**1. On the premises.** A Λ atom has two lower states $|1\rangle$, $|2\rangle$ and an upper state $|3\rangle$. A weak probe acts on 1–3 and a drive on 2–3. We seek the condition under which the probe is amplified although $|1\rangle$ holds more population than $|3\rangle$. The premises, which also fix the range of validity, are these:

- The atoms are at rest and independent, and no population leaves the three states.
- Each field is classical, is resonant with its own transition and couples to that transition alone, in the electric-dipole and rotating-wave approximations.
- Relaxation and incoherent pumping are described by a Lindblad master equation.
- The atoms are in the steady state. The probe is kept to first order and the drive to all orders.

**2. On the signs.** Write the probe field as $\tfrac12\mathcal E e^{i(kz-\omega t)}+\text{c.c.}$, polarized along the 1–3 dipole matrix element $d$. Its Rabi frequency is $\Omega_p=d\mathcal E/\hbar$, and the drive's Rabi frequency $\Omega_c$ is defined in the same way. The phases of the states are chosen to make $d$, $\Omega_p$ and $\Omega_c$ real and positive. In the frame rotating with both fields,

$$H=-\frac{\hbar}{2}\Big(\Omega_p|3\rangle\langle1|+\Omega_c|3\rangle\langle2|+\text{h.c.}\Big).$$

With $\rho_{ij}=\langle i|\rho|j\rangle$ in this frame, the probe coherence in the laboratory frame is $\rho_{31}e^{i(kz-\omega t)}$. All rates and Rabi frequencies are in angular units.

**3. On where the damping constants come from.** The master equation is

$$\dot\rho=-\frac{i}{\hbar}[H,\rho]+\sum_C\Big(C\rho C^\dagger-\tfrac12\{C^\dagger C,\rho\}\Big).\tag{1}$$

We take five jump operators $C$. Spontaneous emission gives $\sqrt{\Gamma_1}\,|1\rangle\langle3|$ and $\sqrt{\Gamma_2}\,|2\rangle\langle3|$. An incoherent pump, acting on 1–3 at the same rate $R$ in both directions, gives $\sqrt R\,|3\rangle\langle1|$ and $\sqrt R\,|1\rangle\langle3|$. Dephasing of $|2\rangle$ gives $\sqrt{2\gamma_0}\,|2\rangle\langle2|$. Unless stated otherwise, $\Gamma_1$, $\Gamma_2$ and $R$ are positive and $\gamma_0\ge0$.

For an operator $\sqrt\kappa\,|a\rangle\langle b|$, the term $C\rho C^\dagger$ is diagonal, while the anticommutator damps each coherence bearing the index $b$ at the rate $\kappa/2$. Adding the contributions gives the damping rates $\gamma_{ij}$ of the coherences $\rho_{ij}$:

$$\gamma_{31}=\frac{\Gamma_1+\Gamma_2}{2}+R,\qquad \gamma_{32}=\frac{\Gamma_1+\Gamma_2+R}{2}+\gamma_0,\qquad \gamma_{21}=\frac R2+\gamma_0.\tag{2}$$

The pump therefore damps the lower-state coherence even when $\gamma_0=0$.

**4. On the equations of motion.** Taking matrix elements of (1) gives, for the coherences,

$$\begin{aligned}
\dot\rho_{31}&=-\gamma_{31}\rho_{31}+\tfrac i2\Omega_p(\rho_{11}-\rho_{33})+\tfrac i2\Omega_c\rho_{21},\\
\dot\rho_{21}&=-\gamma_{21}\rho_{21}+\tfrac i2\Omega_c\rho_{31}-\tfrac i2\Omega_p\rho_{23},\\
\dot\rho_{32}&=-\gamma_{32}\rho_{32}+\tfrac i2\Omega_c(\rho_{22}-\rho_{33})+\tfrac i2\Omega_p\rho_{12},
\end{aligned}\tag{3}$$

and, for the populations,

$$\begin{aligned}
\dot\rho_{11}&=\Gamma_1\rho_{33}-R(\rho_{11}-\rho_{33})-\Omega_p\,\mathrm{Im}\,\rho_{31},\\
\dot\rho_{22}&=\Gamma_2\rho_{33}-\Omega_c\,\mathrm{Im}\,\rho_{32}.
\end{aligned}\tag{4}$$

The unit trace fixes $\rho_{33}$. By the first line of (4), $\Omega_p\,\mathrm{Im}\,\rho_{31}$ is the net rate at which the probe lifts an atom out of $|1\rangle$. Gain thus means $\mathrm{Im}\,\rho_{31}<0$.

**5. On what "first order in the probe" keeps.** The unknowns form two groups: the pair $\rho_{31},\rho_{21}$, and the populations together with $\rho_{32}$. Every term that links the groups carries a factor $\Omega_p$. At $\Omega_p=0$ the steady-state equations of the pair are homogeneous, with determinant

$$D=\gamma_{31}\gamma_{21}+\Omega_c^2/4>0,$$

so both members vanish. The pair is therefore of first order in $\Omega_p$, and it changes the second group at second order. In the equations for the pair we may then use the probe-free values of the second group, denoted $r_{ij}$. These include the full effect of drive and pump.

Define $n_{13}=r_{11}-r_{33}$ and $n_{23}=r_{22}-r_{33}$. The third line of (3) gives

$$r_{32}=\frac{i\Omega_c n_{23}}{2\gamma_{32}},\qquad r_{23}=r_{32}^*=-\frac{i\Omega_c n_{23}}{2\gamma_{32}}.\tag{5}$$

This coherence is of zeroth order in the probe. The term $\Omega_p\rho_{23}$ in (3) is consequently of the same order as $\Omega_p(\rho_{11}-\rho_{33})$ and must be kept.

**6. On the elimination of $\rho_{21}$.** Insert (5) in the first two lines of (3) and set the time derivatives to zero:

$$\gamma_{31}\rho_{31}-\tfrac i2\Omega_c\rho_{21}=\tfrac i2\Omega_p n_{13},\qquad
-\tfrac i2\Omega_c\rho_{31}+\gamma_{21}\rho_{21}=-\frac{\Omega_p\Omega_c n_{23}}{4\gamma_{32}}.$$

Multiply the first equation by $\gamma_{21}$, multiply the second by $i\Omega_c/2$, and add. The terms in $\rho_{21}$ cancel, leaving

$$\rho_{31}=\frac{i\Omega_p}{2}\,\frac{\gamma_{21}n_{13}-\Omega_c^2n_{23}/(4\gamma_{32})}{\gamma_{31}\gamma_{21}+\Omega_c^2/4}.\tag{6}$$

The drive enters twice. In the denominator it comes from the loop $\rho_{31}\to\rho_{21}\to\rho_{31}$, which reduces the response without changing its sign. In the numerator it comes from the chain $r_{23}\to\rho_{21}\to\rho_{31}$: the probe converts the drive coherence into lower-state coherence, and the drive converts that into a dipole at the probe frequency. For positive $n_{13}$ and $n_{23}$ this dipole opposes the absorbing one.

**7. On the step from a coherence to a gain coefficient.** At number density $N$ the polarization is $Nd\rho_{31}e^{i(kz-\omega t)}+\text{c.c.}$ Equating it to $\tfrac12\varepsilon_0\chi\mathcal E e^{i(kz-\omega t)}+\text{c.c.}$ gives the susceptibility

$$\chi=\frac{2Nd^2}{\varepsilon_0\hbar}\,\frac{\rho_{31}}{\Omega_p}.$$

For $|\chi|\ll1$ and a slowly varying envelope, the wave equation reduces to $\partial_z\mathcal E=\tfrac i2k\chi\mathcal E$. The intensity then obeys $\partial_zI=gI$, with the local gain coefficient $g=-k\,\mathrm{Im}\,\chi$.

The free-space spontaneous emission rate $\Gamma_1=k^3d^2/(3\pi\varepsilon_0\hbar)$ eliminates $d$. With $\lambda=2\pi/k$ and $\sigma_0=3\lambda^2/(2\pi)$, it gives $2kd^2/(\varepsilon_0\hbar)=\sigma_0\Gamma_1$, so that

$$g=\frac{N\sigma_0\Gamma_1}{2D}\left[\frac{\Omega_c^2n_{23}}{4\gamma_{32}}-\gamma_{21}n_{13}\right].\tag{7}$$

The prefactor is positive. Gain without inversion on the probe transition is therefore equivalent to

$$\boxed{\;\Omega_c^2\,(r_{22}-r_{33})>4\gamma_{32}\gamma_{21}\,(r_{11}-r_{33})>0\;}\tag{8}$$

In particular $r_{22}>r_{33}$ is required, so by (5) the drive is being absorbed.

**8. On whether a stronger drive is enough to satisfy (8).** The populations in (8) depend on $\Omega_c$ and must be found from (4). Define the drive's transition rate $W=\Omega_c^2/(2\gamma_{32})$, so that $\Omega_c\,\mathrm{Im}\,r_{32}=Wn_{23}$. Without the probe, the steady state of (4) is

$$Rn_{13}=\Gamma_1r_{33},\qquad Wn_{23}=\Gamma_2r_{33}.\tag{9}$$

The trace condition reads $3r_{33}+n_{13}+n_{23}=1$, whence

$$r_{33}=\frac{1}{3+\Gamma_1/R+\Gamma_2/W},\qquad r_{11}=\Big(1+\frac{\Gamma_1}{R}\Big)r_{33},\qquad r_{22}=\Big(1+\frac{\Gamma_2}{W}\Big)r_{33}.\tag{10}$$

Thus $r_{11}>r_{33}$ at every pump rate: this pump cannot invert the probe transition.

By (9), the left side of (8) equals $2\gamma_{32}\Gamma_2r_{33}$ and the middle equals $4\gamma_{32}\gamma_{21}\Gamma_1r_{33}/R$. Dividing out the common factor turns (8) into $R\Gamma_2>2\gamma_{21}\Gamma_1$. With $\gamma_{21}$ from (2), this is $R(\Gamma_2-\Gamma_1)>2\gamma_0\Gamma_1$, or

$$\Gamma_2>\Gamma_1\quad\text{and}\quad R>R_{\rm th}=\frac{2\gamma_0\Gamma_1}{\Gamma_2-\Gamma_1}.\tag{11}$$

The drive strength has dropped out. The upper state must decay faster on the driven transition than on the probed one, a requirement that stems from the pump's contribution $R/2$ to $\gamma_{21}$. Inserting (9) in (7) gives

$$g=N\sigma_0\,\frac{\Gamma_1r_{33}}{R}\,\frac{R(\Gamma_2-\Gamma_1)-2\gamma_0\Gamma_1}{4\gamma_{31}\gamma_{21}+\Omega_c^2}.\tag{12}$$

The drive sets the size of $g$ but not its sign. For $\Omega_c\to0$ the atoms collect in $|2\rangle$ and $g$ vanishes with $r_{33}$. For $\Omega_c\to\infty$, $r_{33}$ tends to a constant and $g$ falls as $\Omega_c^{-2}$.

**9. On whether an inversion is hidden elsewhere.** Condition (8) leaves open whether $|2\rangle$, or a dressed state $(|2\rangle\pm|3\rangle)/\sqrt2$, holds more population than $|1\rangle$. All such cases can be settled together. A normalized superposition $|\psi\rangle$ of $|2\rangle$ and $|3\rangle$ has the population $\langle\psi|B|\psi\rangle$, where

$$B=\begin{pmatrix}r_{22}&r_{23}\\ r_{32}&r_{33}\end{pmatrix}.$$

This is below $r_{11}$ for every $|\psi\rangle$ precisely when $r_{11}\mathbb 1-B$ is positive definite. The diagonal element $n_{13}$ of that matrix is positive, so by Sylvester's criterion its determinant decides.

Equations (5) and (9) give $|r_{32}|=\Gamma_2r_{33}/\Omega_c$, and (10) gives $r_{11}-r_{22}=(\Gamma_1/R-\Gamma_2/W)r_{33}$. Hence

$$\det(r_{11}\mathbb 1-B)=r_{33}^2\left[\Big(\frac{\Gamma_1}{R}-\frac{\Gamma_2}{W}\Big)\frac{\Gamma_1}{R}-\frac{\Gamma_2^2}{\Omega_c^2}\right]=n_{13}^2\left(1-\frac{\Omega_*^2}{\Omega_c^2}\right),$$

where

$$\Omega_*^2=\frac{R\Gamma_2}{\Gamma_1}\left(2\gamma_{32}+\frac{R\Gamma_2}{\Gamma_1}\right).\tag{13}$$

Since (11) does not involve $\Omega_c$, it can be met together with $\Omega_c>\Omega_*$. The probe is then amplified although $|1\rangle$ is more populated than any superposition of the other two states.

**10. On the source of the energy.** In the steady state the first line of (4) reads, without expansion in the probe,

$$-\Omega_p\,\mathrm{Im}\,\rho_{31}=R(\rho_{11}-\rho_{33})-\Gamma_1\rho_{33}.$$

The left side is the net number of photons added to the probe per atom and unit time. The right side is the net rate of pump excitation minus the rate of spontaneous return to $|1\rangle$. Each photon gained is therefore paid for by one pump excitation. For $R=0$ the right side cannot be positive, so this model gives no steady gain without the pump, at any probe strength.

**11. On the magnitudes in a model of laser-cooled Cs.** Let $|1\rangle$ and $|2\rangle$ stand for sublevels of two ground hyperfine levels, and $|3\rangle$ for one excited sublevel. All the following parameters are assumed round values, and the results belong to this closed three-state model.

| Assumed parameter | Value |
|---|---|
| Decay rate $\Gamma_1/2\pi$ | 1 MHz |
| Decay rate $\Gamma_2/2\pi$ | 4 MHz |
| Dephasing rate $\gamma_0/2\pi$ | 10 kHz |
| Pump rate $R/2\pi$ | 100 kHz |
| Drive $\Omega_c/2\pi$ | 2 MHz |
| Probe wavelength $\lambda$ | 850 nm |
| Density $N$ | 10¹⁰ cm⁻³ |

From (2), the damping rates $\gamma_{31}/2\pi$, $\gamma_{32}/2\pi$ and $\gamma_{21}/2\pi$ are 2.60 MHz, 2.56 MHz and 60 kHz. The pump exceeds the threshold (11), $R_{\rm th}/2\pi$ = 6.67 kHz. The drive exceeds the bound (13), $\Omega_*/2\pi$ = 1.49 MHz.

The populations (10) are $r_{11}$ = 0.607, $r_{22}$ = 0.338 and $r_{33}$ = 0.0552. The greatest population of any superposition of $|2\rangle$ and $|3\rangle$, the larger eigenvalue of $B$, is 0.376, which is below $r_{11}$. The left side of (8) is nevertheless 3.33 times the middle expression.

With $\sigma_0$ = 3.45 × 10⁻⁹ cm², the population term of (7) contributes an absorption of 0.494 cm⁻¹ and the drive-coherence term a gain of 1.65 cm⁻¹. Their difference corresponds to $|\chi|=g/k$ = 1.6 × 10⁻⁵, which satisfies the premise $|\chi|\ll1$. The probe is thus amplified with $g$ = 1.15 cm⁻¹, while its lower state holds 11 times the population of its upper state.

Pump rates above, at and below the threshold (11) are compared in the plot of the gain (12) against $\Omega_c$, with the other parameters as in the table. The probe is amplified at every drive strength for $R/2\pi$ = 100 and 20 kHz, is neither amplified nor absorbed at $R_{\rm th}/2\pi$ = 6.67 kHz, and is absorbed at every drive strength for 2 kHz. The drive sets only the size of $g$, which tends to zero for both weak and strong driving.

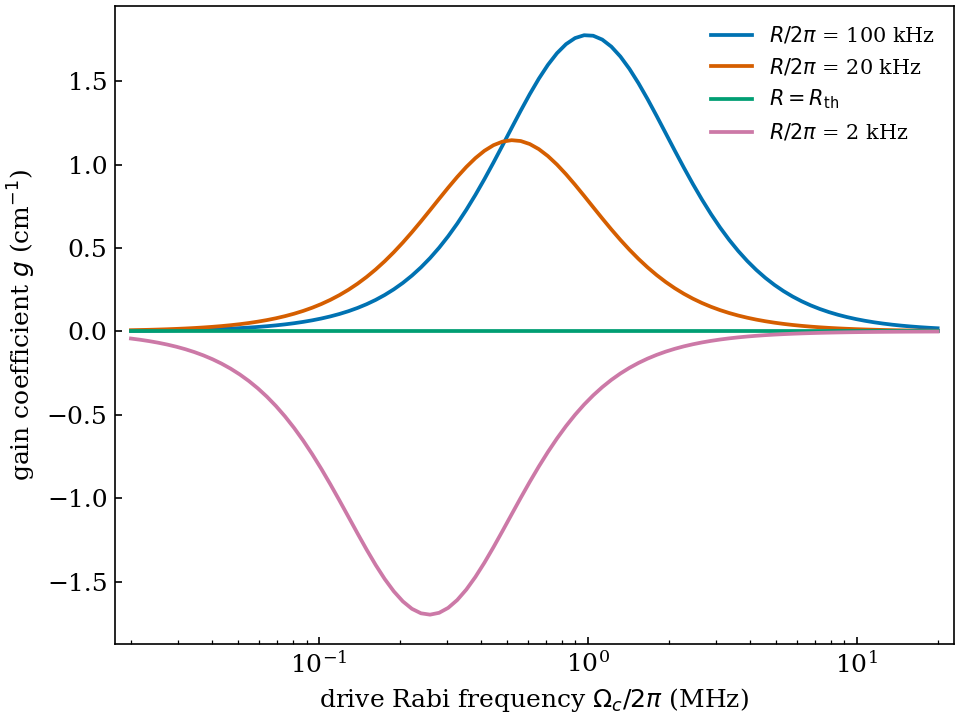

